Dear colleague,

The Coulomb operator of a density sampled as $N$ point charges $q_j$ at positions $\mathbf r_j$ requires the potentials
\begin{equation}
V_i=\frac{1}{4\pi\varepsilon_0}\sum_{j\neq i}\frac{q_j}{|\mathbf r_i-\mathbf r_j|},\qquad i=1,\dots,N .
\end{equation}
The direct sum has $N(N-1)$ ordered pair terms. The seven problems below replace most of them by expansions of whole boxes, count the remaining work, and apply the count to a gold nanoparticle surrounded by vacuum.

These conventions hold throughout. A root cube of edge $D$ is divided into $8^l$ boxes of edge $D/2^l$ at level $l$, and the leaves are the boxes at the last level $L$, the depth of the tree. The charges have uniform density where they are present, and the number of charges in a volume is taken as density times volume. The symbol $s$ is the number of charges in a completely filled leaf. Up to Problem 5 the charges fill the cube, so that $8^L=N/s$. An expansion of order $p$ keeps the degrees $0,\dots,p-1$.

\section*{Problem 1: the tree code}

For each target charge, a tree code descends from the root. A cell of edge $d$ whose centre is at distance $r$ from the target is accepted if $d/r\le\theta$, and its multipole expansion is then evaluated at the target. Otherwise it is opened into its eight children, or summed directly if it is a leaf. Show that for $\theta\le1$ and fixed $p$ and $s$ the cost is $O(N\theta^{-3}\log N)$.

\paragraph{Solution.}
Consider cells of edge $d$. The parent has edge $2d$, and its centre lies $\sqrt3\,d/2$ from that of the child. The parent is rejected if its distance obeys $r'<2d/\theta$. The grandparent's centre lies $\sqrt3\,d$ from the parent's, so its distance obeys
\begin{equation}
r''<\frac{2d}{\theta}+\sqrt3\,d<\frac{4d}{\theta},
\end{equation}
because $\sqrt3<2\le2/\theta$. The grandparent is therefore rejected too, and the same step repeats up to the root. A cell is thus reached exactly when its parent is rejected.

An accepted cell has $r\ge d/\theta$ and $r<2d/\theta+\sqrt3\,d/2$. All its points lie within $\sqrt3\,d/2$ of its centre, and the cells of one level do not overlap. Comparing volumes bounds the number of accepted cells per level:
\begin{equation}
n_{\rm acc}\le\frac{4\pi}{3\theta^3}\left[\left(2+\sqrt3\,\theta\right)^3-\left(1-\tfrac{\sqrt3}{2}\theta\right)^3\right].
\label{eq:acc}
\end{equation}
The bracket is bounded for $\theta\le1$ and tends to $2^3-1$ for $\theta\to0$. If the cube contains the whole shell, the same comparison from inside gives a lower bound with both signs of $\sqrt3$ reversed. The leading number is therefore
\begin{equation}
n_{\rm acc}\simeq\frac{4\pi}{3}\left(2^3-1\right)\theta^{-3}.
\end{equation}

Rejected cells have $r<d/\theta$, so their number per level is also $O(\theta^{-3})$. Each one causes eight further tests or, at the last level, at most $s$ pair terms. There are $L=\log_8(N/s)$ levels below the root, which gives $O(\theta^{-3}\log N)$ operations per target. Forming the multipoles by adding every charge to its box at every level costs $O(N\log N)$. The total is $O(N\theta^{-3}\log N)$.

\section*{Problem 2: the interaction list}

The fast multipole method (FMM) lets boxes, instead of single charges, receive the far field. Two boxes of one level are near if each of their three integer indices differs by at most $w$, with $w\ge1$; a box is near to itself. The interaction list of a box contains the boxes that are not near to it but whose parents are near to its parent. Show that each pair of charges is treated once, and find the length of the list for a box far from the surface of the cube.

\paragraph{Solution.}
If two parents are not near, one of their indices differs by at least $w+1$. The corresponding indices of their children differ by at least $2(w+1)-1=2w+1>w$, so the children are not near either. Going down the tree, a pair of boxes containing two given charges starts as near at the root and, once separated, stays separated. The first separated level is the one level at which the pair appears in an interaction list. If no such level exists, the leaves are near and the pair is summed directly.

Boxes that are not near have centres at least $(w+1)\ell\ge2\ell$ apart, where $\ell$ is their edge. Their circumscribed spheres have radius $\sqrt3\,\ell/2$ and are disjoint, since $\sqrt3<2$. This is the condition under which a multipole expansion about one centre converts into a convergent local expansion about the other.

The parent has $(2w+1)^3$ near boxes, which have $8(2w+1)^3$ children. Among these are all $(2w+1)^3$ near boxes of the child itself: an index difference of at most $w$ between children means at most $(w+1)/2\le w$ between parents. Hence
\begin{equation}
n_{\rm list}=8(2w+1)^3-(2w+1)^3=7(2w+1)^3 .
\label{eq:list}
\end{equation}
This is 189 boxes for $w=1$ and 875 for $w=2$.

\section*{Problem 3: the surface of the cube and the sum over levels}

Boxes close to the surface of the cube have shorter lists. Find the mean list length at a level with $n=2^l$ boxes per edge, where $n/2\ge w$. Then bound the number of list entries in the whole tree.

\paragraph{Solution.}
Along one axis, $n$ boxes would have $(2w+1)n$ ordered near pairs if none were cut off. At each end the first $w$ boxes lack $w,w-1,\dots,1$ partners, so the number is
\begin{equation}
A(n)=(2w+1)n-w(w+1).
\end{equation}
In three dimensions there are $A(n)^3$ near pairs. Each near pair of parents gives $8^2$ pairs of children, and removing the near ones leaves the list entries. The mean list length is
\begin{equation}
\bar n_{\rm list}=\frac{8^2A(n/2)^3-A(n)^3}{n^3}\;\longrightarrow\;n_{\rm list}\qquad(n\to\infty).
\end{equation}
For $w=1$ and level 5 it is 164.8. Since a box at the surface loses candidates and gains none, Eq.~\eqref{eq:list} is an upper bound for every box. I shall charge each box with this full list and call the result the full-list count.

The numbers of boxes form a geometric series,
\begin{equation}
\sum_{l=0}^{L}8^l<8^L\sum_{k=0}^{\infty}8^{-k}=\frac87\,8^L=\frac87\,\frac Ns .
\end{equation}
The whole tree therefore has at most
\begin{equation}
\frac87\,\frac Ns\;7(2w+1)^3=8(2w+1)^3\,\frac Ns
\label{eq:entries}
\end{equation}
list entries. The sum over levels multiplies the count of the leaf level by at most $\frac87$, and no logarithm remains. The tree code serves $N$ targets at every level, whereas the FMM serves 8 times fewer boxes at each coarser level.

\section*{Problem 4: the best leaf size}

Let one ordered pair term cost $a$ and one multiplication in a box-to-box translation cost $b$. The translation is applied as a dense matrix. Treat $s$ as continuous and find the value that minimises the sum of near and list work.

\paragraph{Solution.}
An expansion of order $p$ has $\sum_{l=0}^{p-1}(2l+1)=p^2$ coefficients, so a dense translation takes $p^4$ multiplications. Each charge meets at most $(2w+1)^3s$ charges in near leaves, where the absent self term is left in the count. With Eq.~\eqref{eq:entries} and $K=(2w+1)^3$,
\begin{equation}
T(s)=aNKs+8bNK\,\frac{p^4}{s}.
\label{eq:T}
\end{equation}
The product of the two terms does not depend on $s$. Their sum is therefore smallest where they are equal:
\begin{equation}
s_*=p^2\sqrt{\frac{8b}{a}},\qquad T_*=2NKp^2\sqrt{8ab}.
\label{eq:opt}
\end{equation}
The separation parameter $w$ cancels from $s_*$, because both kinds of work are proportional to $K$.

The other steps do not change the order. Forming leaf multipoles and evaluating local expansions costs $O(Np^2)$. Passing multipoles up and local expansions down takes at most two dense translations per box, or $2\cdot\frac87\,bp^4N/s$. This multiplies the second term of Eq.~\eqref{eq:T} by $1+2/n_{\rm list}$, which is 1.011 for $w=1$. At fixed $w$, $a$ and $b$ the complete cost with $s\propto p^2$ is $O(Np^2)$. A leaf size held fixed while $p$ grows would give $O(Np^4)$.

\section*{Problem 5: whole numbers of levels}

One more level divides $s$ by 8, so $s_*$ cannot in general be met. How much can this raise $T$ of Eq.~\eqref{eq:T}?

\paragraph{Solution.}
Put $s=xs_*$. Each term of Eq.~\eqref{eq:T} equals $T_*/2$ at $x=1$, so
\begin{equation}
\frac{T(xs_*)}{T_*}=\frac12\left(x+\frac1x\right).
\end{equation}
This ratio grows with $|\ln x|$. The available values of $x$ form a geometric sequence of ratio 8, and one of them lies between $1/\sqrt8$ and $\sqrt8$. At the ends of this interval the ratio is
\begin{equation}
\frac12\left(\sqrt8+\frac1{\sqrt8}\right)=\frac{9}{4\sqrt2},
\end{equation}
or 1.59. With the best depth, $T$ exceeds $T_*$ by at most this factor.

\section*{Problem 6: empty boxes}

Now let the charges fill a sphere of radius $R$ that occupies the fraction $f$ of the cube. The potential is wanted at the charges. Compare a code that processes all boxes with one that prunes the empty ones.

\paragraph{Solution.}
A filled leaf still holds $s$ charges, but the cube now has $8^L=N/(fs)$ leaves. The near work keeps its bound, since empty leaves contribute no pairs. If all boxes are processed, the list work grows by $1/f$:
\begin{equation}
T_{\rm all}(s)=aNKs+8bNK\,\frac{p^4}{fs}.
\end{equation}
Replacing $b$ by $b/f$ in Eq.~\eqref{eq:opt} gives
\begin{equation}
s_{\rm all}=\frac{s_*}{\sqrt f},\qquad T_{\rm all,*}=\frac{T_*}{\sqrt f}.
\label{eq:vac}
\end{equation}
Vacuum that is processed makes the best leaf larger and the calculation dearer by the same factor.

Pruning changes no potential. An empty box has zero multipoles, no charge reads its local expansion, and all its descendants are empty. The occupied boxes of edge $\ell$ cover the sphere and lie within a sphere of radius $R+\sqrt3\,\ell$, so their number $M_l$ obeys
\begin{equation}
\frac{4\pi}{3}\left(\frac R\ell\right)^3\le M_l\le\frac{4\pi}{3}\left(\frac R\ell+\sqrt3\right)^3 .
\end{equation}
For $\ell/R\to0$ the number of occupied leaves approaches $N/s$, and the sum over levels approaches $\frac87N/s$. In this limit pruning restores Eq.~\eqref{eq:opt}, and the gain over processing all boxes is $1/\sqrt f$.

\section*{Problem 7: the gold nanoparticle}

Model your Au nanoparticle as a sphere of radius 5 nm at the centre of a cube of edge $D=4R$. Its electron density is sampled by point charges with an assumed density of 1000 per nm$^3$, and the vacuum holds none. Take $w=1$, $p=10$ and an assumed cost ratio $b/a=1$. Find the best depth with and without pruning, using full-list counts.

\paragraph{Solution.}
The sphere contains 524 thousand charges and fills the fraction $f=0.0654$ of the cube. For continuous $s$, Eqs.~\eqref{eq:opt} and \eqref{eq:vac} give
\begin{equation}
s_*=283,\qquad s_{\rm all}=1106,\qquad \frac1{\sqrt f}=3.91 .
\end{equation}

For whole levels the occupied boxes can be counted. The centre of the sphere is a common corner of eight boxes. In one octant, label the boxes by $i,j,k\ge0$. The corner nearest to the centre lies at distance $\ell\sqrt{i^2+j^2+k^2}$, and the box is occupied if this is less than $R$. With $\rho=R/\ell=2^{l-2}$,
\begin{equation}
M_l=8\sum_{i^2+j^2<\rho^2}\left\lceil\sqrt{\rho^2-i^2-j^2}\,\right\rceil ,\qquad l\ge2 .
\end{equation}
This gives $M_4=408$ and $M_5=2728$, whereas the volume fraction alone would give 268 and 2145. The excess consists of boxes cut by the surface of the sphere.

Levels 0 and 1 have no interaction lists for $w=1$, since all their boxes are near. In units of $aNK$, the near work is $s$ and the list work is
\begin{equation}
\frac{7bp^4}{aN}\sum_{l=2}^{L}B_l ,\qquad B_l=8^l\ \text{(all boxes)}\quad\text{or}\quad B_l=M_l\ \text{(pruned)} .
\end{equation}
The results are as follows.

\begin{center}
\begin{tabular}{lccc}
Depth $L$ & 4 & 5 & 6\\
\hline
Leaf edge (nm) & 1.25 & 0.625 & 0.312\\
Near work $s$ & 1953 & 244 & 31\\
List work, all boxes & 625 & 5005 & 40051\\
List work, pruned & 64 & 429 & 3042\\
Total, all boxes & 2578 & 5249 & 40082\\
Total, pruned & 2017 & 673 & 3072
\end{tabular}
\end{center}

If all boxes are processed, depth 4 is best. At depth 3 the near work alone exceeds the total at depth 4, and it is larger still for shallower trees. At depth 5 the list work alone exceeds that total, and it grows with each further level. The same two comparisons, made one level deeper, show that depth 5 is best after pruning.

The total work in units of $aNK$ is plotted against $s$ for the nanoparticle, with $w=1$, $p=10$, $b/a=1$ and $f=0.0654$ held fixed. The curves are $T_{\rm all}(s)$ and, for the pruned tree, $T(s)$ of Eq.~\eqref{eq:T}; the points are the totals of the table, with depths 4, 5 and 6 from right to left. Pruning shifts the minimum of the curve down and towards smaller leaves, and the lowest point moves from depth 4 to depth 5.

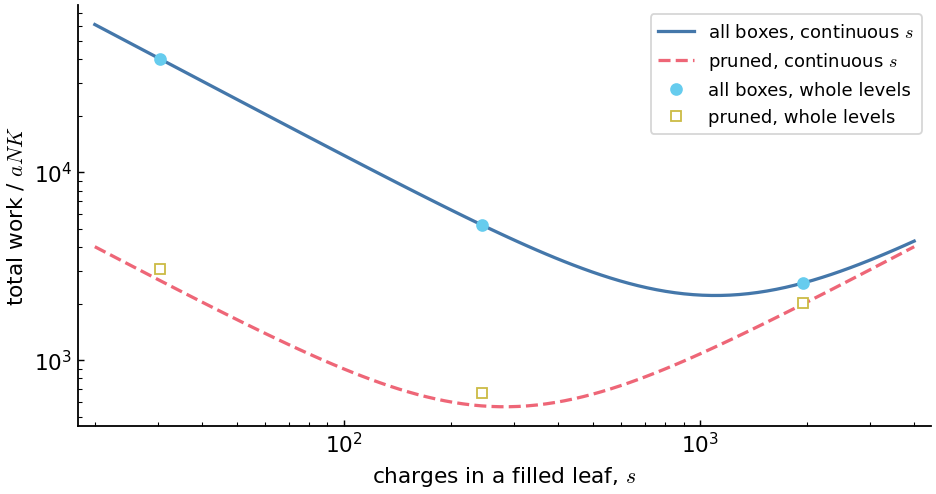

Pruning at the old depth 4 lowers the count by a factor of 1.28. Moving the pruned tree to depth 5 lowers it by a further factor of 3.00, so in this model the larger part of the gain comes from choosing the leaf size again. Together the two steps save a factor of 3.83, compared with 3.91 from the continuous formula. When you remove the vacuum boxes from this calculation, add one level to the tree as well.